# Steady deep-depletion width under a linear gate ramp

**The result.** A p-type silicon capacitor is swept towards inversion at constant $R=dV_G/dt>0$. Its depletion width tends to

$$W_s=W_F+\frac{C_{ox}R\,\tau_g}{q\,n_i},\qquad \frac1C=\frac1{C_{ox}}+\frac{W_s}{\varepsilon_s}.$$

$C$ is the high-frequency capacitance, and all capacitances, charges and currents are per unit area. $C_{ox}$ belongs to the whole dielectric stack, $q>0$ is the elementary charge, and $\varepsilon_s$ is the absolute permittivity of silicon. The axis $x$ points from the semiconductor surface at $x=0$ into the bulk.

**Common premises.** The problem is one-dimensional. The acceptor density $N_A$ is uniform, the depletion edge is abrupt, and the neutral bulk carries no field. Inversion electrons form a sheet of zero thickness at $x=0$. The stack holds no charge and passes no leakage. Holes follow both the ramp and the capacitance probe, which is what "slow ramp" means here. Pairs come from bulk generation, without surface generation, illumination or impact ionisation.

## Comment 1: why $W_F$ is subtracted

$W_F$ is the depletion width in equilibrium strong inversion, where the band bending is taken as $2\phi_F$:

$$W_F=\sqrt{\frac{4\varepsilon_s\phi_F}{qN_A}},\qquad \phi_F=\frac{k_BT}{q}\ln\frac{N_A}{n_i}.$$

Net generation vanishes in equilibrium. If the full width $W$ generated at the rate $n_i/\tau_g$, a current would remain at $W=W_F$, contrary to equilibrium. The generation model therefore has two parts: the net current is zero at $W_F$, and each added width $dW$ contributes $q n_i\,dW/\tau_g$. Integration from $W_F$ gives

$$J_g(W)=\frac{q n_i}{\tau_g}(W-W_F),\qquad W\ge W_F.$$

The lifetime $\tau_g$ is defined by the volume rate $n_i/\tau_g$. With a rate written as $n_i/(2\tau)$, one would set $\tau_g=2\tau$.

## First derivation: charge balance and its differential equation

**Step 1, the voltage.** Gauss's law gives the field $E(x)=qN_A(W-x)/\varepsilon_s$ in the depletion layer. Its integral is the band bending

$$\psi_s=\frac{qN_AW^2}{2\varepsilon_s}.$$

Let $Q_n$ be the magnitude of the inversion charge. The gate charge balances acceptors and electrons, $Q_G=qN_AW+Q_n$, so that

$$V_G-V_{FB}=\frac{qN_AW^2}{2\varepsilon_s}+\frac{qN_AW+Q_n}{C_{ox}}.$$

The flat-band voltage $V_{FB}$ is constant.

**Step 2, the time derivative.** Generated electrons collect in the sheet, so $dQ_n/dt=J_g(W)$. Differentiating the voltage gives

$$R=qN_A\left(\frac{W}{\varepsilon_s}+\frac1{C_{ox}}\right)\frac{dW}{dt}+\frac{q n_i}{\tau_gC_{ox}}(W-W_F).$$

**Step 3, the fixed point.** Solving for $dW/dt$ gives

$$\frac{dW}{dt}=\frac{n_i}{N_A\tau_g}\,\frac{W_s-W}{1+C_{ox}W/\varepsilon_s},\qquad W_s=W_F+\frac{C_{ox}R\tau_g}{q n_i}.$$

The factor multiplying $W_s-W$ is positive. The width grows below $W_s$ and shrinks above it, so the fixed point is stable.

**Step 4, the approach.** Start at $W=W_F$ and write $W=W_F+f(W_s-W_F)$ with $0\le f<1$. Separating variables and integrating gives

$$t(f)=\frac{N_A\tau_g}{n_i}\left[\left(1+\frac{C_{ox}W_s}{\varepsilon_s}\right)\ln\frac1{1-f}-\frac{C_{ox}}{\varepsilon_s}f(W_s-W_F)\right].$$

The logarithm diverges as $f\to1$. The width therefore approaches $W_s$ without reaching it in finite time.

**Step 5, the capacitance.** The probe is fast enough to leave $Q_n$ unchanged during one cycle. A small gate charge then moves the depletion edge, $dQ_G=qN_A\,dW$, and

$$dV_G=\frac{dQ_G}{C_{ox}}+\frac{qN_AW}{\varepsilon_s}dW=\left(\frac1{C_{ox}}+\frac W{\varepsilon_s}\right)dQ_G.$$

Setting $W=W_s$ gives the stated capacitance.

## Second derivation: power balance

This route looks for a state of constant $W$ and asks where the electrical power goes. It uses no rate equation for $Q_n$.

**Step 1, the power theorem.** In one dimension the total current $J_{tot}=J+\partial D/\partial t$ is independent of $x$. Multiply it by $E$ and integrate from the gate to the neutral bulk:

$$J_{tot}(V_{ox}+\psi_s)=\frac{du}{dt}+\int JE\,dx.$$

Here $V_{ox}$ is the voltage across the stack, $u$ is the field energy, and the last term is the power given to carriers.

**Step 2, the steady state.** At constant $W$ the semiconductor field and $\psi_s$ are constant. The whole ramp appears across the stack, $dV_{ox}/dt=R$. No carriers cross the stack, so the total current there is the displacement current $J_{tot}=C_{ox}R$. The stack energy $C_{ox}V_{ox}^2/2$ grows at the rate $C_{ox}V_{ox}R$. Subtracting this rate leaves

$$\int JE\,dx=C_{ox}R\,\psi_s.$$

**Step 3, the work per pair.** A pair generated at $x$ is separated by the field. The electron goes to the surface and the hole to the depletion edge. The field does the work

$$q\int_0^xE\,dx'+q\int_x^WE\,dx'=q\psi_s.$$

The position $x$ has dropped out, so the location of the active layer inside the depletion region is not needed. Its thickness $W-W_F$ gives $n_i(W-W_F)/\tau_g$ net pairs per area and time.

**Step 4, the width.** Equating the two expressions for the power gives

$$C_{ox}R\,\psi_s=\frac{q n_i}{\tau_g}(W-W_F)\,\psi_s.$$

Since $\psi_s>0$, division by it yields $W=W_s$.

**Step 5, the capacitance from energy.** The depletion field stores

$$\int_0^W\frac{\varepsilon_sE^2}{2}\,dx=\frac{q^2N_A^2W^3}{6\varepsilon_s}.$$

With $qN_AW=Q_G-Q_n$, the total field energy is

$$u(Q_G)=\frac{Q_G^2}{2C_{ox}}+\frac{(Q_G-Q_n)^3}{6\varepsilon_s qN_A}.$$

During a fast probe cycle $Q_n$ is fixed and holes move in the field-free bulk up to the depletion edge. No work is done on carriers, so $du=(V_{ox}+\psi_s)\,dQ_G$. The inverse capacitance is the second derivative:

$$\frac1C=\frac{d^2u}{dQ_G^2}=\frac1{C_{ox}}+\frac{Q_G-Q_n}{\varepsilon_s qN_A}=\frac1{C_{ox}}+\frac W{\varepsilon_s}.$$

## Comment 2: two slopes at one bias

On the plateau the ramp current is $C_{ox}R$, so the slope along the ramp is $dQ_G/dV_G=C_{ox}$. The probe measures the smaller $C$ at the same bias. Along the ramp, new gate charge is balanced by newly generated electrons at the surface. In the probe cycle it is balanced by acceptors uncovered at depth $W_s$.

## Comment 3: what doping changes

The excess $W_s-W_F$ does not contain $N_A$. Doping enters the final width through $W_F$, and it also enters the settling time. Doubling $R$ doubles the excess, but not the whole width.

## Comment 4: how the plateau ends

At constant $W$ the stack voltage keeps rising at the rate $R$. If the stack breaks down at $V_b$, a plateau that has settled at stack voltage $V_1<V_b$ lasts for a further time $(V_b-V_1)/R$.

Another source may supply electrons to the surface with a constant current $J_x$, where $0\le J_x<C_{ox}R$. Charge balance then reads $C_{ox}R=J_g+J_x$, and the width becomes

$$W=W_F+\frac{\tau_g(C_{ox}R-J_x)}{q n_i}.$$

The extra path makes the plateau shallower. As $J_x$ approaches $C_{ox}R$, the width returns to $W_F$.

## Comment 5: a worked case

Take $T=$ 300 K, $\tau_g=$ 1 ms and $R=$ 1 mV/s. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The model uses the assumed values $n_i=$ 10¹⁰ cm⁻³, $N_A=$ 10¹⁴ cm⁻³ and $C_{ox}=$ 2 × 10⁻⁷ F/cm².

| Quantity | Model value |
|---|---|
| Ramp current $C_{ox}R$ | 2.00 × 10⁻¹⁰ A/cm² |
| Equilibrium width $W_F$ | 2.48 µm |
| Excess width $W_s-W_F$ | 1.25 µm |
| Steady width $W_s$ | 3.73 µm |
| Steady band bending $\psi_s$ | 1.08 V |
| High-frequency $C$ at $W_F$ | 4.09 × 10⁻⁹ F/cm² |
| High-frequency $C$ at $W_s$ | 2.74 × 10⁻⁹ F/cm² |

Starting from $W_F$, the fraction $f=$ 0.9 of the excess is reached after 1460 s. The gate voltage has then risen by 1.46 V. These results belong to the model, since they rest on its assumed parameters.

Both curves rise from $W_F$ and flatten towards their own steady width $W_s$, marked by a horizontal line. They show $W(t)$ for $R=$ 1 mV/s and 2 mV/s, with temperature, lifetime, doping and stack capacitance held at the values of the worked case. The faster ramp doubles the final excess over $W_F$, but not the whole width.

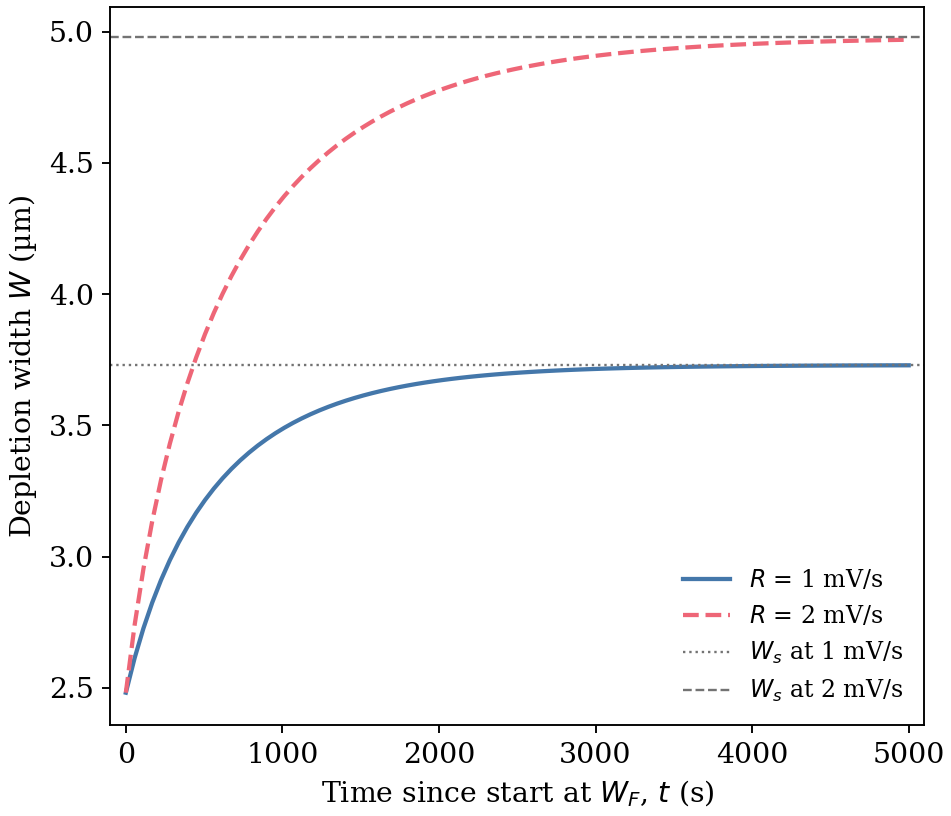

## What each route assumes

Both routes use the common premises and the generation law of Comment 1. They differ in what they add.

- **Charge balance** assumes that every net generated electron is stored in the surface sheet. It uses the uniform doping to obtain the equation of motion. Constant $W$ is not assumed: the equation yields the steady state, its stability and the settling time.
- **Power balance** assumes that a state of constant $W$ exists and that every net generated pair is fully separated across the band bending. Its width calculation needs a static field with $\psi_s>0$, but not the shape of that field. It gives no settling time. Uniform doping enters through $W_F$ and the cubic energy used for the capacitance.

For the capacitance, both routes assume that $Q_n$ is fixed during a probe cycle and that holes at the depletion edge follow the probe.